# Helicity conservation and the inversion of surface phase shifts

A massless Dirac particle of speed $v$ and energy $E=\hbar vk>0$ scatters from a bounded, finite-range electrostatic potential energy $V(r)$.

## Three dimensions

$\gamma_5$ commutes with $H=v\,\boldsymbol\alpha\cdot\mathbf p+V$. For spinors $r^{-1}(u\Omega_\kappa,\,iw\Omega_{-\kappa})$, with $\kappa=-l-1$ or $l$ for $j=l\pm\frac12$,

$$u'+\frac{\kappa}{r}u=\frac{E-V}{\hbar v}w,\qquad w'-\frac{\kappa}{r}w=-\frac{E-V}{\hbar v}u.$$

The map $(u,w,\kappa)\to(w,-u,-\kappa)$ preserves these equations, with or without $V$. Hence $\delta_\kappa=\delta_{-\kappa}$.

Write the amplitude as $f-ig\,\boldsymbol\sigma\cdot\mathbf n$, with unit vector $\mathbf n$ along $\mathbf k\times\mathbf k'$. With $a_\kappa=(e^{2i\delta_\kappa}-1)/2ik$ and $P_l=P_l(\cos\theta)$,

$$f=\sum_l[(l+1)a_{-l-1}+la_l]P_l,\qquad g=\sin\theta\sum_l(a_l-a_{-l-1})P_l'.$$

Pairing $\pm\kappa$ and using $\kappa(P_\kappa+P_{\kappa-1})=(1+\cos\theta)(P_\kappa'-P_{\kappa-1}')$ gives

$$f=\sum_{\kappa>0}\kappa a_\kappa(P_\kappa+P_{\kappa-1}),\qquad g=f\tan\frac\theta2.$$

The amplitude $f\sec(\theta/2)\,e^{-i\theta\boldsymbol\sigma\cdot\mathbf n/2}$ turns the spin with the momentum: helicity is conserved. The analysing power, proportional to $\mathrm{Im}(fg^*)$, is zero. Since $f$ contains the factor $1+\cos\theta$, $d\sigma/d\Omega=|f|^2\sec^2(\theta/2)$ vanishes at $\theta=\pi$.

## Surface state

Model a non-magnetic impurity on the Bi₂Se₃ surface by $H=v(\sigma_xp_x+\sigma_yp_y)+V(r)$. The spinor $r^{-1/2}(ue^{il\phi},\,-iwe^{i(l+1)\phi})$ obeys the same radial equations with $\kappa=-j$, $j=l+\frac12$. So $\delta_j=\delta_{-j}$, and

$$\frac{d\sigma}{d\theta}=\frac1{2\pi k}\Big|\sum_j(e^{2i\delta_j}-1)e^{ij\theta}\Big|^2=\frac2{\pi k}\Big|\sum_{j>0}(e^{2i\delta_j}-1)\cos j\theta\Big|^2.$$

Backscattering vanishes whatever $V(r)$ is, so it cannot determine the potential.

## Problem

Assume $v$ = 5.0 × 10⁵ m/s and a disc: $V=V_0<E$ for $r<R$, zero outside, with $\frac15<kR<1$. These phase shifts at $E$ = 0.1 eV are made for the exercise, with independent standard errors $s$ = 0.002 rad.

| $j$ | $\delta_j$ (rad) | $\delta_{-j}$ (rad) |
|---|---|---|
| 1/2 | 0.674 | 0.672 |
| 3/2 | 0.023 | 0.025 |

Find $R$, $V_0$ and their errors.

## Inversion

Each pair differs by less than $\sqrt2\,s$, consistent with the symmetry. The pair means, 0.673 and 0.024 rad, have errors $s/\sqrt2$.

Put $x=kR$, $y=(E-V_0)R/\hbar v$ and, in channel $j$, $C_n=J_n(x)\cos\delta_j-Y_n(x)\sin\delta_j$. Continuity of both components at $R$ requires

$$\rho_j\equiv\frac{C_{l+1}}{C_l}=\frac{J_{l+1}(y)}{J_l(y)}.$$

The recurrence $J_0+J_2=2J_1/y$ eliminates $y$:

$$y(x)=\frac{2}{1/\rho_{1/2}+\rho_{3/2}}.$$

Solving $J_1(y)=\rho_{1/2}J_0(y)$ gives $x$ = 0.611 and $y$ = 1.52. Then $R=x/k$ and $V_0=E(1-y/x)$.

## Errors

Both Bessel ratios obey $d\rho/dz=1+\rho^2-2j\rho/z$ in their arguments $z$. The Wronskian gives $\partial\rho_j/\partial\delta_j=2/(\pi xC_l^2)$. Differentiate the matching condition, using $dx=x\,d\ln R$ and $dy=y\,d\ln R+(y-x)\,d\ln|V_0|$:

$$d\delta_j=\frac\pi2x(y-x)C_l^2\Big[(1+\rho_j^2)\,d\ln R+\Big(1+\rho_j^2-\frac{2j\rho_j}{y}\Big)d\ln|V_0|\Big].$$

The coefficients form a matrix $M$ with rows (1.57, 1.06) and (0.106, 0.0309). To first order, the covariance of $(\ln R,\ln|V_0|)$ is $\frac12s^2(M^{\mathsf T}M)^{-1}$. The model's parameters are therefore

- $R$ = 2.009 ± 0.047 nm, or 4.8 in-plane lattice constants (4.143 Å, compiled value, Luo 2012);
- $V_0$ = -148.9 ± 5.2 meV.

The correlation coefficient of $R$ and $|V_0|$ is -0.9993, and the $j=3/2$ pair supplies over nine tenths of each variance. By the first row of $M$, the $j=1/2$ pair alone fixes the combination $|V_0|R^p$, with $p$ = 1.49, to 0.13 %.

The plot below shows the discs that reproduce each pair mean, $\delta_{1/2}$ = 0.673 rad and $\delta_{3/2}$ = 0.024 rad, at $E$ = 0.1 eV; the two curves cross at the fitted $R$ and $V_0$. Shifting $\delta_{3/2}$ by its error $\pm s/\sqrt2$ slides the crossing along the tightly fixed $j=1/2$ curve by about 0.05 nm in $R$ and 5 meV in $V_0$. A wider disc goes with a shallower well, which is why $R$ and $|V_0|$ are almost perfectly anticorrelated.

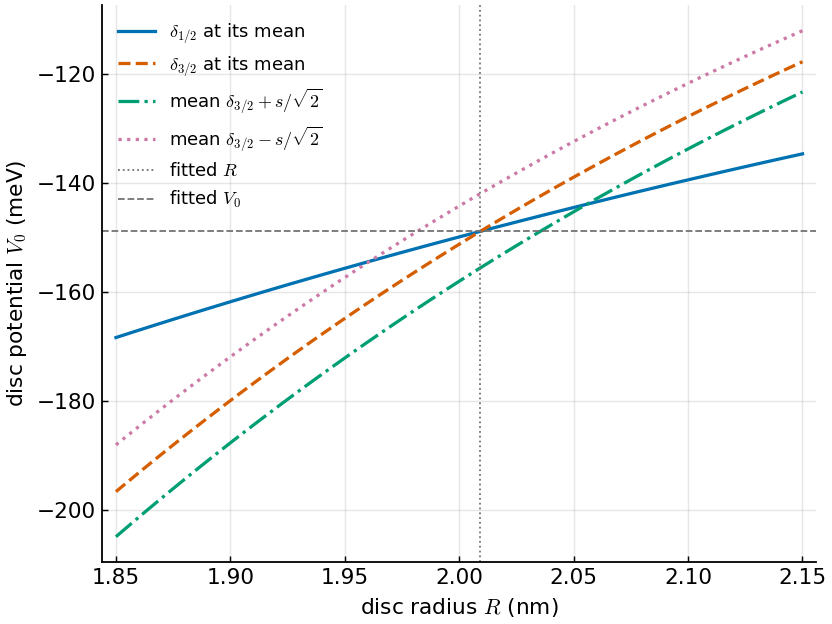

